# Matrix-product steady state of the maximally driven XXZ chain

## 1. Premises and conventions

Take $n\ge 2$ spins, Pauli matrices $\sigma^{x,y,z}$, $\sigma^\pm=(\sigma^x\pm i\sigma^y)/2$, and

$$H=\sum_{j=1}^{n-1}\left(2\sigma^+_j\sigma^-_{j+1}+2\sigma^-_j\sigma^+_{j+1}+\Delta\,\sigma^z_j\sigma^z_{j+1}\right),\qquad \Delta>-1 .$$

Energy and time are dimensionless. The density matrix obeys

$$\dot\rho=-i[H,\rho]+\sum_{k=1,n}\left(2L_k\rho L_k^\dagger-\{L_k^\dagger L_k,\rho\}\right),\quad L_1=\sqrt\varepsilon\,\sigma^+_1,\; L_n=\sqrt\varepsilon\,\sigma^-_n,\;\varepsilon>0 .$$

The current is $\mathcal J_j=i(\sigma^+_j\sigma^-_{j+1}-\sigma^-_j\sigma^+_{j+1})$. In the bulk, $i[H,\sigma^z_j]=4(\mathcal J_{j-1}-\mathcal J_j)$, so $4\mathcal J_j$ is the flow of $\sigma^z$ from site $j$ to site $j+1$.

## 2. Reduction to a commutator equation

Seek $\rho=S_nS_n^\dagger/\mathrm{Tr}(S_nS_n^\dagger)$, where $S_1=1$ and

$$[H,S_n]=-i\varepsilon\left(\sigma^z\otimes S_{n-1}-S_{n-1}\otimes\sigma^z\right), \tag{1}$$

$$S_n=1\otimes S_{n-1}+\sigma^+\otimes P'=S_{n-1}\otimes1+Q'\otimes\sigma^- \tag{2}$$

with some operators $P',Q'$ on $n-1$ sites. Put $X=\sigma^z\otimes S_{n-1}-S_{n-1}\otimes\sigma^z$. Since $[H,S^\dagger]=-[H,S]^\dagger$, equation (1) gives

$$-i[H,S_nS_n^\dagger]=-\varepsilon\,(XS_n^\dagger+S_nX^\dagger).$$

With the first form in (2), $\sigma^z\sigma^-=-\sigma^-$ and $\sigma^+\sigma^z=-\sigma^+$, the left part of $X$ contributes

$$-\varepsilon\left(2\sigma^z\otimes S_{n-1}S_{n-1}^\dagger-\sigma^-\otimes S_{n-1}P'^\dagger-\sigma^+\otimes P'S_{n-1}^\dagger\right).$$

The dissipator of $L_1$ maps $1\to2\varepsilon\sigma^z$, $\sigma^\pm\to-\varepsilon\sigma^\pm$ and $\sigma^+\sigma^-\to0$ on site 1. Applied to $S_nS_n^\dagger$ it gives the negative of this expression. At site $n$ the map is $1\to-2\varepsilon\sigma^z$, $\sigma^\pm\to-\varepsilon\sigma^\pm$, $\sigma^-\sigma^+\to0$, and the second form in (2) gives the same cancellation. Hence (1) and (2) imply $\dot\rho=0$.

**Uniqueness.** By (2), $S_n$ is block triangular in the states of site 1 with both diagonal blocks equal to $S_{n-1}$. Therefore $\det S_n=(\det S_{n-1})^2=1$, and $\rho$ is positive definite. For a finite-dimensional semigroup with a positive definite stationary state, the fixed points of the Heisenberg generator are the commutant of $\{H,L_k,L_k^\dagger\}$ (Frigerio's theorem). The algebra generated by this set contains all operators of site 1. If it contains those of sites $1,\dots,j$, then it contains $H-\sigma^z_jH\sigma^z_j$, hence $B=\sigma^+_j\sigma^-_{j+1}+\sigma^-_j\sigma^+_{j+1}$, and $\{\sigma^-_j,B\}=\sigma^-_{j+1}$. By induction it is the full operator algebra. The commutant is one-dimensional, so the steady state is unique.

## 3. Solution by tridiagonal matrices

Let $K,P,M,b$ act on an auxiliary space with basis $|0\rangle,|1\rangle,\dots$:

$$K=\sum_r k_r|r\rangle\langle r|,\quad b=\sum_r b_r|r\rangle\langle r|,\quad P=\sum_r p_r|r\rangle\langle r+1|,\quad M=\sum_r m_r|r+1\rangle\langle r| .$$

Set $\mathbf L=K+P\sigma^++M\sigma^-$ and $S_n=\langle0|\mathbf L_1\mathbf L_2\cdots\mathbf L_n|0\rangle$. Require for the two-site term $h$ of $H$

$$[h_{12},\mathbf L_1\mathbf L_2]=b\,\sigma^z_1\mathbf L_2-\mathbf L_1 b\,\sigma^z_2. \tag{3}$$

Summed over the bonds, the right side telescopes to its two end terms. If $b_0=-i\varepsilon$ and $k_0=1$, this is (1). Since $\langle0|M=0$ and $P|0\rangle=0$, (2) holds too.

Comparing the two-spin matrix elements of (3) gives

$$2(\Delta KP-PK)=bP,\quad 2(KP-\Delta PK)=Pb,$$
$$2(MK-\Delta KM)=bM,\quad 2(\Delta MK-KM)=Mb,\quad [M,P]=bK .$$

The first four relations reduce to the same two conditions,

$$b_r=2(\Delta k_r-k_{r+1}),\qquad b_{r+1}=2(k_r-\Delta k_{r+1}).$$

Eliminating $b$ yields $k_{r+1}=2\Delta k_r-k_{r-1}$, with $k_0=1$ and $k_1=\Delta+i\varepsilon/2$. For $\Delta=\cos\eta$,

$$k_r=\cos r\eta+\frac{i\varepsilon}{2}\,\frac{\sin r\eta}{\sin\eta}. \tag{4}$$

The case $\Delta=1$ is the limit $\eta\to0$, and $\Delta>1$ has $\eta=i\theta$. Extending the recurrence to $k_{-1}=\Delta-i\varepsilon/2$, we have $b_r=k_{r-1}-k_{r+1}$. With $q_r=p_rm_r$ and $q_{-1}=0$, the last relation reads $q_r-q_{r-1}=-b_rk_r=k_rk_{r+1}-k_{r-1}k_r$. It telescopes to

$$q_r=k_rk_{r+1}-k_{-1}=\sin((r+1)\eta)\left[\frac{i\varepsilon\cos r\eta}{\sin\eta}-\left(1+\frac{\varepsilon^2}{4\sin^2\eta}\right)\sin r\eta\right]. \tag{5}$$

Closed walks from $|0\rangle$ to $|0\rangle$ cross each link equally often in both directions, so $S_n$ depends on $p_r,m_r$ through $q_r$. Choose $m_r=\sqrt{|q_r|}$ and $p_r=q_r/m_r$, or both zero if $q_r=0$. This completes the solution.

## 4. Observables

In $\mathrm{Tr}(S_nS_n^\dagger)$ each site contributes $\mathrm{Tr}\,1=2$ or $\mathrm{Tr}\,\sigma^\pm\sigma^\mp=1$. The two auxiliary copies start in $|0,0\rangle$ and remain in states $|r,r\rangle$, written $|r\rangle$ below. Thus $Z_n=\mathrm{Tr}(S_nS_n^\dagger)=\langle0|T^n|0\rangle$, with

$$T=\sum_r2|k_r|^2|r\rangle\langle r|+\sum_r|q_r|\left(|r\rangle\langle r+1|+|r+1\rangle\langle r|\right).$$

Inserting $\sigma^z$ gives the factors $0,+1,-1$ for $1,\sigma^+,\sigma^-$, so

$$\langle\sigma^z_j\rangle=\frac{\langle0|T^{j-1}VT^{n-j}|0\rangle}{Z_n},\qquad V=\sum_r|q_r|\left(|r\rangle\langle r+1|-|r+1\rangle\langle r|\right). \tag{6}$$

The injected flow at site 1 is $\mathrm{Tr}(\sigma^z_1\mathcal D_1\rho)=4\varepsilon Z_{n-1}/Z_n$, by the dissipator found in Section 2. It equals $4\langle\mathcal J\rangle$, hence

$$J\equiv\langle\mathcal J_j\rangle=\varepsilon\,\frac{Z_{n-1}}{Z_n},\qquad \langle\sigma^z_1\rangle=1-\frac{2Z_{n-1}}{Z_n}. \tag{7}$$

The second formula follows from $\langle0|V=\langle0|(T-2)$.

## 5. Easy plane, $|\Delta|<1$: ballistic transport

Let $s=\varepsilon^2/(4\sin^2\eta)$, $\kappa=\min(1,s)$ and $\Lambda=\max(1,s)$. By (4), $\kappa\le|k_r|^2\le\Lambda$, also for $r=-1$. By (5), $|q_r|\le2\Lambda$, so $\|T\|\le6\Lambda$.

Put $\phi=T^{m-1}|0\rangle$, which has non-negative components. Then $Z_{2m-1}=\langle\phi|T|\phi\rangle\ge2\kappa Z_{2m-2}$ and $Z_{2m}=\|T\phi\|^2\le36\Lambda^2Z_{2m-2}$. For odd length, $Z_{2m+1}\le6\Lambda Z_{2m}$. Both parities therefore satisfy

$$J\ge\frac{\varepsilon\kappa}{18\Lambda^2}. \tag{8}$$

The bound does not depend on $n$, while (7) and $\langle\sigma^z_1\rangle\ge-1$ give $J\le\varepsilon$. The current does not decay with length.

## 6. Easy axis, $\Delta=\cosh\theta>1$: exponentially small current

The imaginary part of (5) gives $|q_r|\ge\varepsilon\sinh((r+1)\theta)\cosh(r\theta)/\sinh\theta\ge\tfrac{\varepsilon}{2}e^{2r\theta}$. The walk that climbs to level $h$ and returns yields

$$Z_{2h}\ge\prod_{r=0}^{h-1}|q_r|^2\ge\left(\frac{\varepsilon}{2}\right)^{2h}e^{2h(h-1)\theta}.$$

Truncate $T$ above level $n$, which leaves $Z_0,\dots,Z_n$ unchanged. The matrix

$$|0\rangle\langle0|+\sum_r|v_r\rangle\langle v_r|,\qquad |v_r\rangle=|k_r||r\rangle+|k_{r+1}||r+1\rangle,$$

is non-negative and has the diagonal of $T$ and off-diagonal entries $|k_rk_{r+1}|$. These differ from $|q_r|$ by at most $|k_{-1}|$. Thus the spectrum of $T$ lies above $-\tau$, with $\tau=2|k_{-1}|$; truncation preserves this bound.

Let $a_m$ be the $m$th absolute moment of the spectral measure of $|0\rangle$. Then $a_{2m}=Z_{2m}$ and $a_m-2\tau^m\le Z_m\le a_m$. Log-convexity of absolute moments with $a_0=1$ gives $a_n/a_{n-1}\ge a_{2h}^{1/(2h)}$ for $h=\lfloor(n-1)/2\rfloor\ge1$. The lower bound on $Z_{2h}$ makes $a_n$ grow faster than $\tau^n$. Hence, as $n\to\infty$,

$$J\le2e^{-(h-1)\theta}\,(1+o(1)). \tag{9}$$

## 7. Isotropic point, $\Delta=1$

Here $|k_r|^2=1+\varepsilon^2r^2/4$ and $q_r=(r+1)(i\varepsilon-\varepsilon^2r/4)$.

**Current.** For continuous dual Hahn polynomials with parameters $a,b',c'$, multiplication by $x^2$ in the orthonormal basis is tridiagonal. Its diagonal is $A_r+C_r-a^2$ and its squared off-diagonal is $A_rC_{r+1}$, where $A_r=(r+a+b')(r+a+c')$ and $C_r=r(r+b'+c'-1)$. Put $\nu=4/\varepsilon$, $a=-\tfrac12$ and $b',c'=\tfrac12\pm i\nu$. Comparison gives

$$T=t(x)=\frac{\varepsilon^2}{4}\left(x^2+\frac14\right)-2 .$$

The orthogonality theorem for $a<0$ requires $a+b',a+c'$ to be conjugate with positive real part. Apply it at $a=-\tfrac12+\delta$, $0<\delta<\tfrac12$, where there is one mass point, $x^2=-a^2$, and let $\delta\to0$; moments and measure are continuous in this limit. Evaluating the gamma functions gives

$$Z_n=\frac{\pi\nu(-2)^n}{\sinh\pi\nu}+\int_0^\infty\frac{\nu x\,t(x)^n}{x^2+\frac14}\left[\frac{1}{\cosh\pi(x-\nu)}-\frac{1}{\cosh\pi(x+\nu)}\right]dx. \tag{10}$$

At large $x$ the weight tends to $4\nu\sinh(\pi\nu)\,e^{-\pi x}/x$. The range $x<\sqrt n$ contributes at most $(Cn)^n$ with a constant $C$, which is of lower order than $\Gamma(2n)(\varepsilon/2\pi)^{2n}$. For $x>\sqrt n$, the ratio of $t^n$ to $(\varepsilon x/2)^{2n}$ is bounded and tends to 1 around $x=2n/\pi$, where $x^{2n-1}e^{-\pi x}$ concentrates. Therefore

$$Z_n\sim4\nu\sinh(\pi\nu)\left(\frac{\varepsilon}{2\pi}\right)^{2n}\Gamma(2n),\qquad J\sim\frac{\pi^2}{\varepsilon n^2}. \tag{11}$$

**Profile.** The matrices satisfy

$$[T,[T,V]]+\frac{\varepsilon^2}{2}\{T,V\}+2\varepsilon^2V=0. \tag{12}$$

The left side is antisymmetric, so its entries above the diagonal suffice. With $d_r=2|k_r|^2$ and $w_r=|q_r|^2$, the entries $(r,r+2)$ and $(r,r+1)$ are proportional to

$$2d_{r+1}-d_r-d_{r+2}+\varepsilon^2,$$
$$(d_{r+1}-d_r)^2-2(w_{r+1}-2w_r+w_{r-1})+\frac{\varepsilon^2}{2}(d_r+d_{r+1})+2\varepsilon^2.$$

Both vanish, because $d_r=2+\varepsilon^2r^2/2$ and $w_{r+1}-2w_r+w_{r-1}=2\varepsilon^2+\varepsilon^4(3r^2+3r+1)/4$.

Write $\mu^{(n)}_j=\langle\sigma^z_j\rangle$ and $g_n=Z_{n-1}/Z_n$. Placing (12) between powers of $T$ gives, for $2\le j\le n-1$,

$$\mu^{(n)}_{j+1}-2\mu^{(n)}_j+\mu^{(n)}_{j-1}=-\frac{\varepsilon^2g_n}{2}\left(\mu^{(n-1)}_j+\mu^{(n-1)}_{j-1}\right)-2\varepsilon^2g_ng_{n-1}\mu^{(n-2)}_{j-1}. \tag{13}$$

Transposing (6) shows $\mu^{(n)}_{n+1-j}=-\mu^{(n)}_j$. Let $e^{(n)}_j=\mu^{(n)}_j-\mu^{(n)}_1\cos\frac{\pi(j-1)}{n-1}$, which is odd under reflection and zero at both ends. Since $\varepsilon^2g_n\sim\pi^2/n^2$ and $\mu^{(n)}_1\to1$, (13) becomes

$$-\left(e^{(n)}_{j+1}-2e^{(n)}_j+e^{(n)}_{j-1}\right)=\frac{\pi^2}{2n^2}\left(e^{(n-1)}_j+e^{(n-1)}_{j-1}\right)+o(n^{-2}).$$

On odd vectors with zero ends, the lowest eigenvalue of the operator on the left is $4\sin^2\frac{\pi}{n-1}\sim4\pi^2/n^2$. The root-mean-square values $E_n$ of $e^{(n)}$ thus obey $E_n\le(\tfrac14+o(1))E_{n-1}+o(1)$, so $E_n\to0$. By (13), second differences are $O(n^{-2})$; with bounded $e^{(n)}$, first differences are $O(n^{-1})$, and the convergence is uniform in $j$:

$$\langle\sigma^z_j\rangle=\cos\frac{\pi(j-1)}{n-1}+o(1),\qquad n\to\infty. \tag{14}$$

## 8. Numerical illustration: a model easy-plane chain

Represent the easy-plane chain Cs$_2$CoCl$_4$ by a model with assumed anisotropy $\Delta=0.25$, assumed exchange $J_{\rm ex}=0.2$ meV and assumed boundary coupling $\varepsilon=2.0$. The numbers below are the model's, not the compound's. With spin operators $\sigma/2$, the physical Hamiltonian is $(J_{\rm ex}/4)H$ and the time unit is $4\hbar/J_{\rm ex}$. Equations (4), (5) and (7) give the second column; the third uses the same equations at $\Delta=1$, and the last is the asymptotic form (11).

| $n$ | $J$, $\Delta=0.25$ | $J$, $\Delta=1$ | $\pi^2/(\varepsilon n^2)$ |
|---|---|---|---|
| 20 | 0.436 | 0.0131 | 0.0123 |
| 40 | 0.426 | 0.00319 | 0.00308 |

The length-independent lower bound (8) is 0.0977 for the easy-plane model. A $\sigma^z$ flow of $4J$ carries $2J$ units of $\hbar$ per time unit, so the angular-momentum current is $JJ_{\rm ex}/(2\hbar)$ in units of $\hbar$ per second. For 40 sites and $\Delta=0.25$ it is 6.47 × 10¹⁰ s$^{-1}$.

The current $J$ is plotted against the chain length $n$ at fixed $\varepsilon=2.0$ for $\Delta=0.25$, $\Delta=1$ and, as an easy-axis example, $\Delta=1.5$; the line is the asymptotic form (11). With increasing length the easy-plane current levels off, the isotropic current approaches the line, and the easy-axis current falls away much faster.

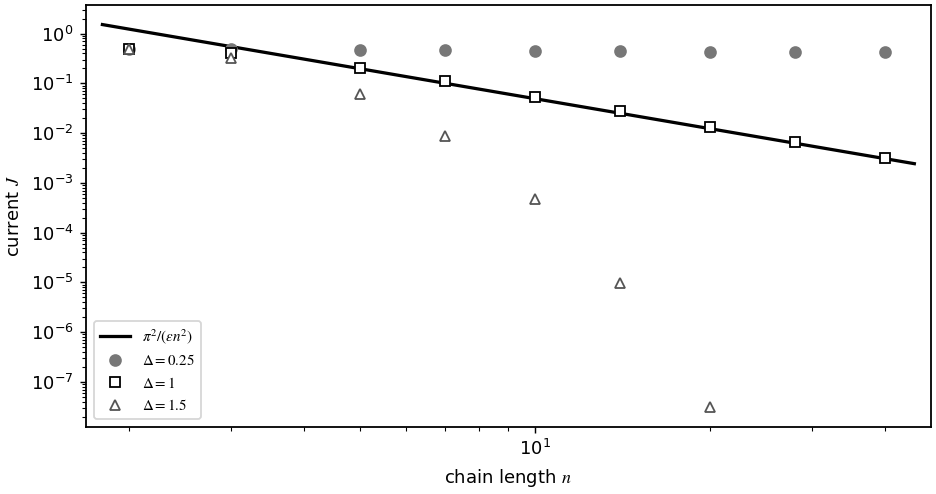

